# Effective index of a 800 nm by 400 nm silicon nitride strip at 1310 nm

## Problem

A silicon nitride strip with vertical sidewalls is buried in silicon oxide. It is treated as a model system with two real refractive indexes, both of them assumed.

| Quantity | Symbol | Value |
|---|---|---|
| Vacuum wavelength | $\lambda$ | 1310 nm |
| Strip width | $w$ | 800 nm |
| Strip thickness | $t$ | 400 nm |
| Nitride index (assumed) | $n_1$ | 2.00 |
| Oxide index (assumed) | $n_2$ | 1.45 |
| Width error, part 4 | $\delta w$ | 10 nm |
| Side slab thickness, part 5 | $s$ | 100 nm |

Use the effective-index method for the quasi-TE modes, whose main electric field is horizontal and parallel to the width.

1. Derive the lateral dispersion equation.
2. Find the effective index $n_\text{eff}$ of the fundamental mode and its lateral decay length in the oxide.
3. Decide whether the strip also guides a mode that is odd across the width.
4. Find $dn_\text{eff}/dw$ and the first-order index change for a strip that is too wide by $\delta w$.
5. The etch now stops early and leaves a nitride slab of thickness $s$ on both sides, with oxide above and below it. Find the new $n_\text{eff}$.

## Solution

### 1. From Maxwell's equations to the lateral equation

**Conventions.** The axis $x$ runs across the width, $y$ is vertical and $z$ points along the guide. The origin of $x$ is the middle of the strip. Fields vary as $e^{i(\beta z-\omega t')}$, where $t'$ is time, $\beta=k_0 n_\text{eff}$ and $k_0=2\pi/\lambda$. The media are lossless, isotropic and non-magnetic, and the index $n(x,y)$ does not depend on $z$.

**Field equation.** Maxwell's curl equations give $\nabla(\nabla\cdot\mathbf E)-\nabla^2\mathbf E=k_0^2n^2\mathbf E$. From $\nabla\cdot(n^2\mathbf E)=0$ follows $\nabla\cdot\mathbf E=-\mathbf E\cdot\nabla\ln n^2$. The first premise of the method is to drop $E_y$. The $x$ component is then

$$\frac{\partial}{\partial x}\left[\frac{1}{n^2}\frac{\partial (n^2E_x)}{\partial x}\right]+\frac{\partial^2E_x}{\partial y^2}+(k_0^2n^2-\beta^2)E_x=0 .$$

At a sidewall, $n^2E_x$ and $n^{-2}\,\partial(n^2E_x)/\partial x$ must be continuous. At a horizontal interface, $E_x$ and $\partial E_x/\partial y$ must be continuous.

**Vertical problem.** The second premise is a product $E_x=X(x)\,Y_j(y)$ in each lateral region $j$ (core or side). The vertical factor obeys the TE slab equation

$$Y_j''+k_0^2n_j^2(y)\,Y_j=k_0^2N_j^2\,Y_j ,$$

which defines the slab index $N_j$. What remains is

$$X''+k_0^2\,(N_j^2-n_\text{eff}^2)\,X=0 .$$

**Sidewall conditions.** The third premise replaces each region by a uniform medium of index $N_j$ when the sidewall is matched. The difference between the vertical profiles $Y_j$ is thereby dropped. The continuous quantities become $N_j^2X$ and $X'$.

**Fundamental lateral mode.** Put

$$k_x^2=k_0^2(N_\text{core}^2-n_\text{eff}^2),\qquad \gamma^2=k_0^2(n_\text{eff}^2-N_\text{side}^2).$$

The even solution is $X=\cos k_xx$ inside and $X=B\,e^{-\gamma(|x|-w/2)}$ outside. The two conditions at $x=w/2$ read

$$N_\text{core}^2\cos\frac{k_xw}{2}=N_\text{side}^2B,\qquad k_x\sin\frac{k_xw}{2}=\gamma B .$$

Eliminating $B$ gives the dispersion equation

$$\boxed{\tan\frac{k_xw}{2}=\frac{N_\text{core}^2}{N_\text{side}^2}\,\frac{\gamma}{k_x}}$$

The factor $N_\text{core}^2/N_\text{side}^2$ arises because $E_x$ is normal to the sidewalls.

### 2. Numbers for the strip

**Slab index of the core.** The wavenumber is $k_0=2\pi/\lambda=$ 4.796 µm⁻¹. For the vertical problem, measure $y$ from the middle of the nitride. The even solution is a cosine inside and a decaying exponential outside. Continuity of $Y$ and $Y'$ gives

$$u\tan u=\sqrt{v^2-u^2},\qquad u=\frac{k_yt}{2},\qquad v=\frac{k_0t}{2}\sqrt{n_1^2-n_2^2},$$

with $k_y^2=k_0^2(n_1^2-N_\text{core}^2)$. For $0<u<\min(v,\pi/2)$ the left side rises from zero and the right side falls, so there is one root in this interval.

Here $v=$ 1.321, and the root is $u=$ 0.8611. Hence

$$N_\text{core}=\sqrt{n_1^2-\left(\frac{2u}{k_0t}\right)^2},$$

which gives $N_\text{core}=$ 1.787.

**Index of the sides.** Beside the strip there is only oxide. Its index follows as the limit of a side slab whose thickness $s$ goes to zero. The vertical decay constant of such a slab is $q=(2/s)\,u\tan u$ with $u<v$ and $v\propto s$. Thus $q$ tends to zero, and $N_\text{side}=\sqrt{n_2^2+q^2/k_0^2}$ tends to $n_2=$ 1.45.

**Lateral root.** Define

$$U=\frac{k_xw}{2},\qquad V=\frac{k_0w}{2}\sqrt{N_\text{core}^2-N_\text{side}^2},\qquad r=\frac{N_\text{core}^2}{N_\text{side}^2}.$$

Since $k_x^2+\gamma^2=k_0^2(N_\text{core}^2-N_\text{side}^2)$, the boxed equation becomes

$$U\tan U=r\sqrt{V^2-U^2}.$$

With $V=$ 2.005 and $r=$ 1.519, the root below $\pi/2$ is $U=$ 1.143. The wavenumber is $k_x=2U/w=$ 2.856 µm⁻¹, and

$$n_\text{eff}=\sqrt{N_\text{core}^2-\frac{k_x^2}{k_0^2}} .$$

**The fundamental quasi-TE mode has $n_\text{eff}=$ 1.685.**

The lateral decay constant is $\gamma=$ 4.118 µm⁻¹. The field amplitude in the oxide therefore falls by a factor $e$ over $1/\gamma=$ 243 nm.

**Check by an integral.** Let $H=N^2X$, where $N(x)$ equals $N_\text{core}$ inside and $N_\text{side}$ outside. The lateral equation becomes

$$\left(\frac{H'}{N^2}\right)'+k_0^2\left(1-\frac{n_\text{eff}^2}{N^2}\right)H=0 .$$

Multiply by $H$ and integrate over all $x$. The boundary terms cancel because $H$ and $H'/N^2$ are continuous and $H$ vanishes far away. This leaves

$$n_\text{eff}^2=\frac{\displaystyle\int H^2dx-\frac{1}{k_0^2}\int\frac{H'^2}{N^2}dx}{\displaystyle\int\frac{H^2}{N^2}dx}.$$

Numerical integration of the matched field gives $n_\text{eff}=$ 1.685, in agreement with the root.

### 3. Is there an odd lateral mode?

For an odd mode, $X=\sin k_xx$ inside. At $x=w/2$ the conditions are $N_\text{core}^2\sin U=N_\text{side}^2B$ and $k_x\cos U=-\gamma B$. They give

$$-U\cot U=r\sqrt{V^2-U^2}.$$

For $V\le\pi/2$ there is no root with $0<U<V$, since the left side is not positive there and the right side is. For $V>\pi/2$ the left side starts below the right side at $U=\pi/2$. It lies above it at the upper end of the interval, which is the smaller of $V$ and $\pi$. A root then exists. The first odd mode is therefore guided when the width exceeds

$$w_c=\frac{\lambda}{2\sqrt{N_\text{core}^2-N_\text{side}^2}} .$$

This width is 627 nm. The strip is 800 nm wide, so **the model guides an odd quasi-TE mode**. Its root is $U=$ 1.942, and its effective index is 1.473.

The plot below shows the strip width at which each of the two modes has a given effective index, for a thickness of 400 nm, a wavelength of 1310 nm and the two assumed indexes. The line at 800 nm crosses both curves, once for each guided mode. The odd curve starts at $w_c$ on the left edge, where $n_\text{eff}$ equals the oxide index, while the fundamental curve starts there at zero width.

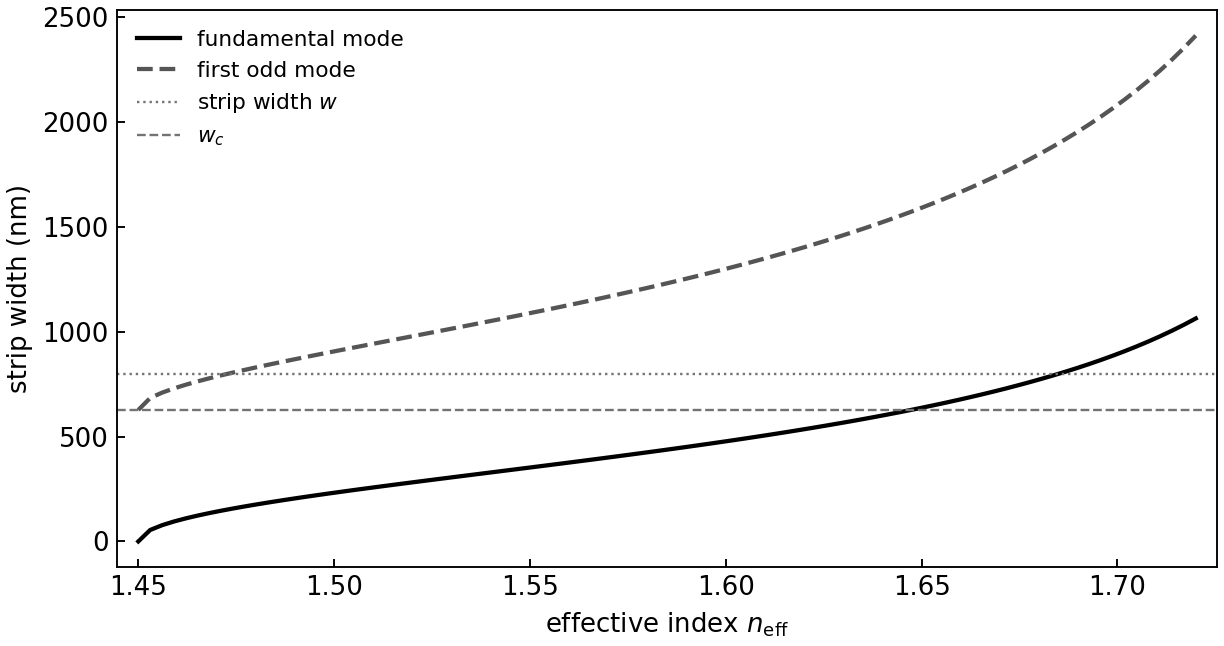

### 4. Sensitivity to the width

Write the fundamental equation as $k_xw/2=\arctan(r\gamma/k_x)$. The wavelength and both slab indexes stay fixed, so $k_x^2+\gamma^2$ is constant and $d\gamma=-(k_x/\gamma)\,dk_x$. Differentiation gives

$$\frac{k_x}{2}\,dw+\frac{w}{2}\,dk_x=-L\,dk_x,\qquad L=\frac{r\,(k_x^2+\gamma^2)}{\gamma\,(k_x^2+r^2\gamma^2)},$$

and therefore $dk_x/dw=-k_x/(w+2L)$. From $n_\text{eff}^2=N_\text{core}^2-k_x^2/k_0^2$ follows

$$\frac{dn_\text{eff}}{dw}=\frac{k_x^2}{k_0^2\,n_\text{eff}\,(w+2L)} .$$

The length is $L=$ 196 nm, so $w+2L=$ 1190 nm. The slope is 1.77 × 10⁻⁴ nm⁻¹. **A strip that is 10 nm too wide has an effective index higher by 0.00177**, to first order in $\delta w$.

### 5. Partial etch: the rib guide

The core region keeps its thickness $t$, so $N_\text{core}$ is unchanged. The sides now hold a nitride slab of 100 nm. The vertical equation of part 2, with $t$ replaced by $s$, has $v=$ 0.3303 and the root $u=$ 0.3142. It gives $N_\text{side}=$ 1.511.

With this side index, $V=$ 1.831 and $r=$ 1.399. The lateral equation then has the root $U=$ 1.086, and **the rib has $n_\text{eff}=$ 1.695**.

| Quantity | Strip | Rib |
|---|---|---|
| $N_\text{core}$ | 1.787 | 1.787 |
| $N_\text{side}$ | 1.45 | 1.511 |
| $n_\text{eff}$, fundamental | 1.685 | 1.695 |
| Lateral decay length $1/\gamma$ | 243 nm | 271 nm |
| Width $w_c$ for the first odd mode | 627 nm | 686 nm |

The side slab raises the effective index and lengthens the lateral tail. It also raises $w_c$, but the 800 nm width still exceeds it, so the rib guides an odd mode as well.

These results hold for the two assumed indexes and under the three premises of part 1: $E_y$ is dropped, the field is a product in each lateral region, and the sidewalls are matched with the slab indexes.